Algebraic site loss for reach-limited chain closure in molecular layer deposition

I grow a polyamide film from two bifunctional precursors, a diamine and a diacyl chloride, dosed in turn. One cycle is two pulses, one of each precursor. A live end is a surface group that can bind the next precursor: an amine before the diacyl chloride pulse, an acyl chloride before the diamine pulse. I write s for the number of live ends per area. An incoming molecule can bind with one group and carry a new live end, or bind two live ends and carry none. The second event is a closure. I want s, the growth and the thickness after many cycles.

Premises, used throughout unless a problem changes them:

(a) Each pulse saturates: every live end present at its start is bound by an incoming molecule.
(b) Groups of the same kind do not react with each other, and closure is the one way in which live ends are lost. No new ends are created.
(c) A closure can join two live ends whose lateral distance is below the reach L.
(d) Before each pulse the ends lie at random and independently on the plane (a Poisson pattern of density s). The lateral positions are drawn afresh for every pulse.
(e) Two ends within reach of each other, with no third end within reach of either, close with probability p per pulse. In more crowded places a given pair closes with probability at most p.
(f) The area is so large that I can work with mean densities.

PROBLEM 1. Partners within reach

How many partners does a live end have within L, and how likely is it to have at least one?

Solution. Seen from one end of a Poisson pattern, the other ends are still a Poisson pattern of density s. Their mean number in a disc of radius L is

a = πL²s.

The chance of an empty disc is e^(−a), so

P(at least one partner) = 1 − e^(−a).

For a > 0 this lies between a − a²/2 and a. The probability therefore tends to πL²s when a is small. I keep a as the measure of crowding: it is a mean number of partners, and it equals the probability of having a partner to first order in a.

PROBLEM 2. The fraction of ends lost in one pulse

Let ℓ be the probability that a given live end disappears by closure during one pulse. Find ℓ for sparse ends, with bounds. Does the fact that a closure destroys two ends bring in a factor of 2?

Solution. I first follow one isolated pair through a pulse. Some molecule binds to one of the two ends first. Its free group can then bind the other end, which is still unreacted. If it does, both ends are gone. If it does not, the second end receives its own molecule, and the pair now carries two groups of the same kind, which by (b) cannot join. So the pair has one opportunity per pulse, and p is the probability that it is taken.

Upper bound. A given end can disappear by closing with any one of its partners. Each of these events has probability at most p, and the mean number of partners is a. Hence

ℓ ≤ pa.

Lower bound. I count the isolated pairs alone. Let the partner sit at distance r < L. The pair is isolated if no third end lies in the union of the two discs of radius L around its members. This union has an area U(r) of at most 2πL². The probability that my end belongs to an isolated pair is

P_iso = s ∫ e^(−sU(r)) 2πr dr, with r from 0 to L,

and therefore

P_iso ≥ a e^(−2a) ≥ a(1 − 2a).

Together,

pa(1 − 2a) ≤ ℓ ≤ pa.

To first order in a, ℓ = pπL²s.

Now the factor of 2. The density of pairs within reach is ½ · s · πL²s, because counting partners end by end meets each pair twice. Each closure removes two ends. The loss per area is thus

2 · p · ½πL²s² = pπL²s²,

which is s times ℓ. The two factors cancel, and p keeps its meaning as a probability per pair and pulse.

PROBLEM 3. From one pulse to many

Let σ_m be the density after m pulses, with σ_0 = s0. Derive the decay law, show how far the true sequence can stray from it, and rewrite it for cycles. Take a0 = πL²s0 < ½.

Solution. One pulse gives σ_(m+1) = σ_m(1 − ℓ_m). I set

k = pπL² and x = ks0 = pa0.

The reciprocal density is the useful variable:

1/σ_(m+1) − 1/σ_m = (ℓ_m/σ_m) / (1 − ℓ_m).

Since a0 < ½, every ℓ_m is positive and the density falls from pulse to pulse, so a stays at or below a0. Problem 2 then bounds the step from both sides:

k(1 − 2a0) ≤ 1/σ_(m+1) − 1/σ_m ≤ k/(1 − x).

To leading order in the crowding each step is k. Adding m such steps gives the closed law

c_m = s0/(1 + xm).

Adding the bounds instead gives

s0/(1 + xm/(1 − x)) ≤ σ_m ≤ s0/(1 + x(1 − 2a0)m).

I compare both sides with c_m. On the left, 1 + xm/(1 − x) ≤ (1 + xm)/(1 − x). On the right, 1 + x(1 − 2a0)m ≥ (1 − 2a0)(1 + xm). Therefore

(1 − x)c_m ≤ σ_m ≤ c_m/(1 − 2a0) for every m.

The relative error stays bounded however many pulses I add.

A cycle has two pulses, so m = 2n. I define the closure efficiency per cycle as the sum of the two pulse probabilities, q = 2p, and K = qπL² = 2k. As a sum, q can reach 2. With s_n for the density after n cycles, the closed law reads

s_n = s0/(1 + qπL²s0n).

The tail is sharper than the bounds suggest. The upper bound on σ_m tends to zero, so the crowding tends to zero, and each step of 1/σ tends to k. The average of the first m steps then has the same limit, which means 1/(mσ_m) → k. In cycles,

n s_n → 1/(qπL²).

The starting density has dropped out.

PROBLEM 4. What the fresh positions do

I now replace premise (d). The ends start as a Poisson pattern of density s0 but keep their lateral positions for the whole growth. Can the density still fall as 1/n?

Solution. Take an end that has no partner within L at the start. No end moves and none is created, so it never acquires a partner, and it survives every pulse. By Problem 1 the fraction of such ends is e^(−a0). Hence, for every n,

s_n ≥ s0 e^(−πL²s0).

The density has a positive floor, and an algebraic decay to zero is impossible. The 1/n law therefore rests on the renewal of partners. In the model of Problem 3 each added segment displaces the live end, and (d) takes this displacement to be strong enough to erase the memory of earlier neighbourhoods. With that premise restored, I go on.

PROBLEM 5. Molecules added and thickness gained

A molecule that closes two ends still adds material. Count the molecules added per pulse, and from this the thickness. Assume that each bound residue, of either precursor, fills the same volume w and that the film has no voids.

Solution. Let a pulse take the density from σ to σ′, with C closures per area. Each closure removes two ends, so σ′ = σ − 2C. The molecules added are σ′ with one bound group and C with two:

σ′ + C = σ′ + (σ − σ′)/2 = (σ + σ′)/2.

The number added is the mean of the densities before and after the pulse. The thickness gained over M pulses is

H_M = w Σ (σ_m + σ_(m+1))/2, with m from 0 to M − 1.

This is a trapezoid sum. For the closed law c_m I compare it with the integral

w ∫ s0/(1 + xt) dt = (w/k) ln(1 + xM), with t from 0 to M.

The function f(t) = 1/(1 + xt) is convex, so each chord lies above the curve and the sum exceeds the integral. To bound the excess I look at one unit interval. Let α be the slope of the chord minus the slope of the left tangent, and β the slope of the right tangent minus that of the chord. The curve lies above both tangents. The area between chord and curve is at most that of the triangle cut out by the chord and the two tangents, which is

αβ/(2(α + β)) ≤ (α + β)/8.

Here α + β is the change of f′ over the interval. Summed over all intervals, the excess of the sum is at most −f′(0)/8 = x/8, in units of ws0. So for the closed law

(w/k) ln(1 + xM) ≤ H_M ≤ (w/k) ln(1 + xM) + ws0x/8.

In cycles I write v = 2w for the volume of one repeat unit, one residue of each kind. Since w/k = v/K, the thickness gained in n cycles is, up to that bounded excess,

h_n = (v/K) ln(1 + Ks0n), with K = qπL².

For the true sequence σ_m the bounds of Problem 3 carry over term by term:

(1 − x)h_n ≤ true gain ≤ (h_n + ws0x/8)/(1 − 2a0).

PROBLEM 6. The late regime

Find the growth per cycle for large n, and the thickness gained when the number of cycles is doubled. Which combination of parameters can a late growth curve reveal?

Solution. Let G_n be the thickness added by the cycle that starts after n cycles. Each of its two pulses adds w times a mean density, and the density falls during the cycle, so

v s_(n+1) ≤ G_n ≤ v s_n.

From n s_n → 1/K it follows that

n G_n → v/(qπL²).

The growth per cycle falls as 1/n. For the closed law I can say when this sets in. The ratio of s_n to its tail 1/(Kn) is Ks0n/(1 + Ks0n), which approaches 1 once n is large against 1/(Ks0). At n = 1/(Ks0) the density has dropped to half of s0.

Summing terms that approach (v/K)/n gives a logarithm, so h_n/ln n → v/K. Going from n to 2n cycles adds

h_2n − h_n → (v/K) ln 2.

Every doubling of the cycle count finally adds the same thickness. This thickness fixes v/(qL²). It does not separate q from L, and it carries no trace of s0.

PROBLEM 7. Late growth of a polyamide film

I start the count n = 0 at a late cycle, when the live ends are already sparse, and run 2000 further cycles. The model film has an assumed density s0 = 0.02 nm⁻² of live ends at that moment, an assumed reach L = 0.8 nm, an assumed closure probability p = 0.25 per pair and pulse, and an assumed residue volume w = 0.12 nm³. Find the remaining density, the growth per cycle and the thickness gained. How many cycles would a gain of 1.5 nm take?

Solution. I first check the crowding:

a0 = πL²s0 = 0.0402.

This is below ½, as Problem 3 requires. The other parameters are

x = pa0 = 0.0101
q = 2p = 0.500
K = qπL² = 1.01 nm²
v = 2w = 0.240 nm³.

The density halves after 1/(Ks0) = 49.7 cycles. After all 2000 cycles the closed law gives

s_n = s0/(1 + Ks0n) = 4.85 × 10⁻⁴ nm⁻².

The growth per cycle has gone from about vs0 = 0.00480 nm to about vs_n = 1.16 × 10⁻⁴ nm. These are averages over the area.

The curves for three starting densities begin apart and run together into the common tail 1/(Kn). They show the density s_n of the closed law against the number of cycles n, with L = 0.8 nm and p = 0.25 held fixed.

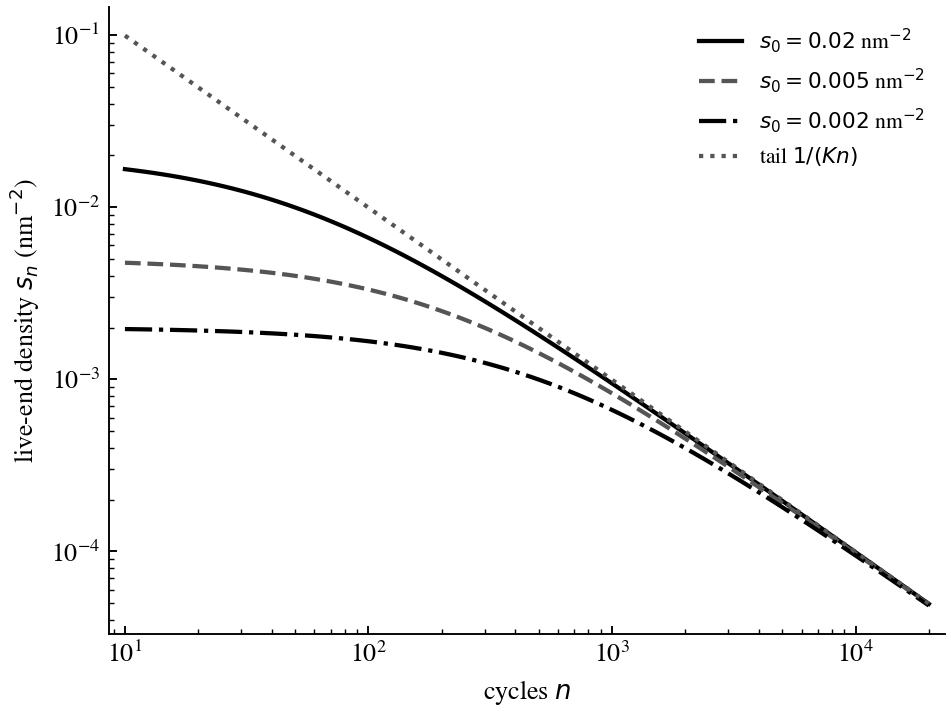

The thickness gained is

h_n = (v/K) ln(1 + Ks0n) = 0.888 nm.

Without closure the same cycles would have added vs0n = 9.60 nm, so the ratio of the two gains is 0.0925. The bounds of Problem 5 place the gain of the full model between 0.879 nm and 0.965 nm. The spread comes from crowded places and from the finite step of a pulse.

Another 2000 cycles would add 0.163 nm. The late limit for a doubling is (v/K) ln 2 = 0.165 nm, and the film is approaching it from below.

For a target gain h I invert the logarithm:

n = (e^(Kh/v) − 1)/(Ks0).

For h = 1.5 nm the closed law asks for 2.66 × 10⁴ cycles. Each further gain of v/K = 0.239 nm multiplies 1 + Ks0n by e, so the number of cycles grows exponentially with the thickness I ask for.

Finally, I test how much the answer owes to premise (d). With frozen positions, Problem 4 keeps the density at or above s0e^(−a0) = 0.0192 nm⁻², which is higher than the value of s_n found here. The logarithmic thickness of this film is thus a consequence of sparse ends that meet new neighbours in every pulse.